Bow of a micromirror caused by its reflective coating

Result

A film of thickness t carries an equal in-plane tensile stress σ in every direction. It covers one face of a free circular plate of thickness h, diameter D, Young's modulus E and Poisson ratio ν. To first order in t/h, the plate bends into a shallow bowl with centre-to-edge sag

s = 3σt(1 − ν)D² / (4Eh²).

Conventions: z is measured from the mid-plane of the plate, and the film lies on the face z = +h/2. Tension is positive. The mid-plane height is w(r) = κr²/2, so s = w(D/2) − w(0) = κD²/8. Positive κ and s mean that the coated face is concave. The plate's biaxial modulus is M = E/(1 − ν): equal strain ε in both in-plane directions, with no stress along z, needs the stress Mε in each direction, because Hooke's law then reads ε = (σ − νσ)/E.

Both derivations use straight normals. A point at height z moves radially by −z dw/dr, in addition to any uniform stretch ε₀ of the mid-plane. For w = κr²/2 the radial and the circumferential strain are then both

ε(z) = ε₀ − κz.

Derivation 1: balance of forces and moments

Cut the coated plate along any vertical section. No outside load acts and the rim is free, so a state in which the net force and the net bending moment vanish on every section satisfies equilibrium.

Step 1, force. The plate carries the stress M(ε₀ − κz). Integrated from −h/2 to h/2, this gives the force Mhε₀ per unit length of section. The film adds σt. Hence

Mhε₀ + σt = 0, so ε₀ = −σt/(Mh).

The tensile film compresses the plate.

Step 2, moment about the mid-plane. The term in ε₀ is even in z and contributes no moment. The bending term contributes −Mκ∫z²dz = −Mκh³/12. A film stress that is uniform through the film acts at height (h + t)/2 and contributes σt(h + t)/2. To first order in t this is σth/2. Hence

−Mκh³/12 + σth/2 = 0, so κ = 6σt/(Mh²).

Step 3, sag. With s = κD²/8 and 1/M = (1 − ν)/E,

s = (D²/8) · 6σt(1 − ν)/(Eh²) = 3σt(1 − ν)D²/(4Eh²).

The state has uniform curvature and no net force or moment on any section, so it satisfies the plate equations and the free-edge conditions together. The linear plate problem has one solution apart from rigid motion, and this is it.

Derivation 2: minimum of the elastic energy

This route starts from a misfit strain instead of a known film stress. Let ε₁ be the strain needed to stretch the detached film until it fits the undeformed plate, and let M₁ be the film's biaxial modulus. On a plate held flat and unstretched, the film stress is σ = M₁ε₁.

Step 1, shape. Let the mid-plane strains and the curvatures be arbitrary. The elastic energy per area is a strictly convex quadratic function of them, so it has one minimum. For layers whose in-plane elastic response is unchanged by a quarter turn and by a reflection, the minimum must share these symmetries. The two normal strains are then equal, the two curvatures are equal, and shear and twist vanish. Uniform values of ε₀ and κ fit together over the whole plate, so minimising the energy at each point also minimises the total.

Step 2, energy. Equal biaxial strain ε stores the energy Mε² per volume, half of stress times strain for each of two directions. Let a = (h + t)/2 be the height of the film's middle, and let A = ε₁ + ε₀ − κa be the film's mean strain. Integration over both layers gives the energy per area

W = M(hε₀² + h³κ²/12) + M₁(tA² + t³κ²/12).

Step 3, minimum. Setting the derivatives with respect to ε₀ and κ to zero, and dividing by 2, gives

Mhε₀ + M₁tA = 0,
(Mh³ + M₁t³)κ/12 − M₁taA = 0.

Write μ = M₁/M and τ = t/h. The first equation gives ε₀ = −μτA, and therefore A = (ε₁ − κa)/(1 + μτ). The second becomes

(1 + μτ³)κ = 6μτ(1 + τ)A/h.

Insert A, multiply by 1 + μτ and collect the terms in κ:

κ = 6μτ(1 + τ)ε₁/(hN), with N = 1 + 4μτ + 6μτ² + 4μτ³ + μ²τ⁴.

This holds for any thickness ratio within the plate model.

Step 4, thin film. For τ → 0 at fixed μ, the leading term is

κ = 6μτε₁/h = 6M₁ε₁t/(Mh²) = 6σt/(Mh²).

With s = κD²/8 this is again s = 3σt(1 − ν)D²/(4Eh²). The next term multiplies the sag by 1 + (1 − 4μ)τ.

The full curvature drops below the thin-film line as the film thickens, and it does so sooner for a stiffer film. Plotted is κh/(6με₁) against τ, with μ held at 1/4, 1 and 4. In this scaling the thin-film result is the same straight line for every μ.

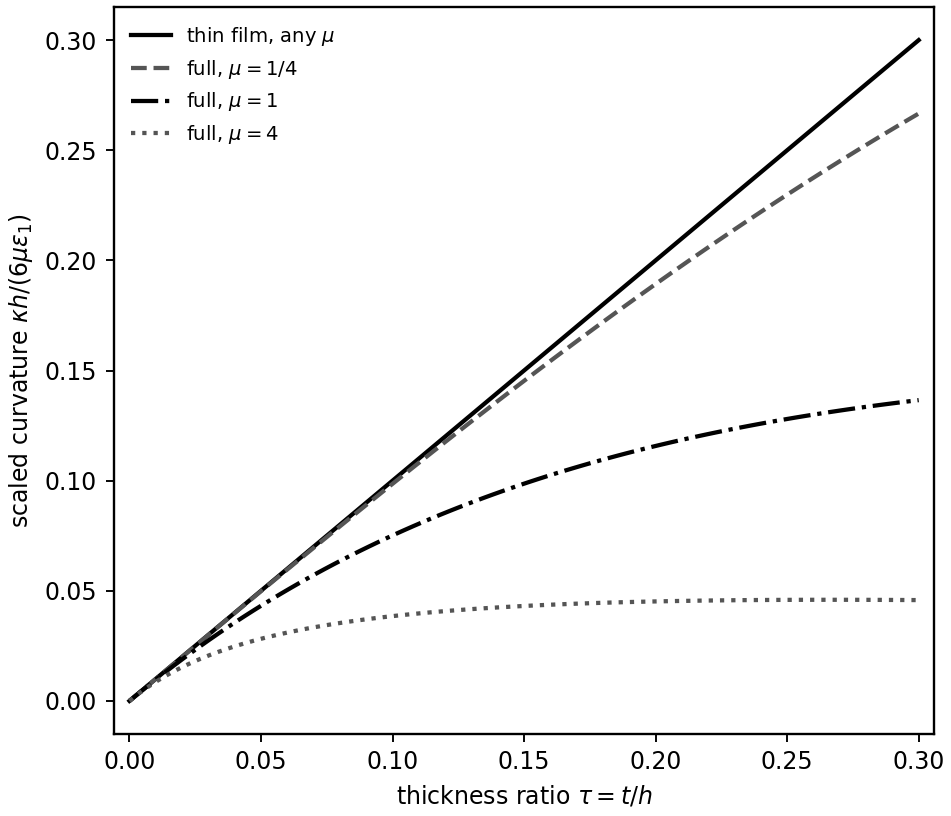

What each route assumes

Shared premises
• Both layers are linearly elastic, uniform in thickness and perfectly bonded.
• Normals stay straight, and the stress along z is zero.
• The rim is free in the sense of plate theory: the net force and net moment per length vanish there, while the stress at each single height need not.
• The suspension and gravity exert no bending load.
• The sag is small compared with h. A circle at distance r from the centre, measured along a spherical surface of curvature κ, has circumference 2π sin(κr)/κ. For small κr this is shorter than 2πr by the fraction κ²r²/6. At the rim the fraction is κ²D²/24. Divided by the bending strain κh/2 at the plate's face, it gives 2s/(3h), and the linear theory drops this strain.

Derivation 1 alone
• σ is the stress present in the film after the plate has bowed.
• This stress is uniform through the film, and its lever arm is taken as h/2.
• The film's elastic constants are not needed once σ is known.

Derivation 2 alone
• σ is the stress before the plate relaxes, M₁ε₁.
• The film's modulus and misfit must be known, and the in-plane symmetry of Step 1 is required.
• The film may have any thickness until Step 4.

The two stresses differ at finite thickness. From Step 3, the mean film stress after bowing is M₁A = σ(1 + μτ³)/N. It tends to σ as τ → 0, which is why both routes give the same first-order formula.

Worked case: gold on silicon, cooled from 300 K to 77 K

A (100) silicon plate has h = 20 µm and D = 1 mm. One face carries t = 100 nm of gold whose grains have (111) planes parallel to the surface and random in-plane orientation. The dimensions are those at the final temperature. The model takes the film as stress-free at 300 K, lets it stay elastic, and keeps all elastic constants and expansion coefficients at their compiled values throughout the cooling. The results below are those of this model.

Silicon modulus. For a (100) plate under equal in-plane strain ε, zero normal stress requires the normal strain −2C₁₂ε/C₁₁. The in-plane stress divided by ε is then

M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

With C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018), M = 180 GPa. This value replaces E/(1 − ν) in the sag formula.

Gold modulus. Let B = C₁₁ + 2C₁₂, and let εₙ be the strain along the (111) normal. In the cubic axes, each diagonal strain is (2ε + εₙ)/3 and each off-diagonal tensor strain is (εₙ − ε)/3. The corresponding stresses are p = B(2ε + εₙ)/3 and q = 2C₄₄(εₙ − ε)/3. The normal stress is p + 2q and the in-plane stress is p − q. Setting p + 2q = 0 fixes εₙ and gives

M₁ = 6C₄₄B/(B + 4C₄₄).

With C₁₁ = 192.44 GPa, C₁₂ = 162.98 GPa and C₄₄ = 42 GPa (Blaschke), M₁ = 190 GPa.

Misfit and stress. The expansion coefficients at 293 K are 14.2 ppm/K for gold and 2.6 ppm/K for silicon (Kaye and Laby Online). Gold contracts more, so the plate holds the film stretched. To first order in the strains,

ε₁ = (α_Au − α_Si)(T₀ − T₁) = 0.259 percent,

and σ = M₁ε₁ = 492 MPa, in tension.

Sag. The thin-film formula gives

s = 3σtD²/(4Mh²) = 512 nm,

with the gold face concave. The formula with N gives 504 nm, so the thin-film value is larger by 1.6 percent. The dropped mid-plane strain has the ratio 2s/(3h) = 0.017 to the bending strain.

Optical effect. The radius of curvature is 1/κ = 244 mm. For paraxial light arriving on the gold face, a concave spherical mirror has a focal length of half its radius, here 122 mm.

Using the result in a design

Solving the sag formula for the plate thickness gives

h = D √(3σt/(4Ms)).

For the same film and diameter, a sag of 50 nm at 77 K calls for h = 64.0 µm.

An identical film on the back face removes the bow altogether in this model. The coated plate is then symmetric under z → −z, which reverses κ. Since the energy has one minimum, that minimum must lie at κ = 0.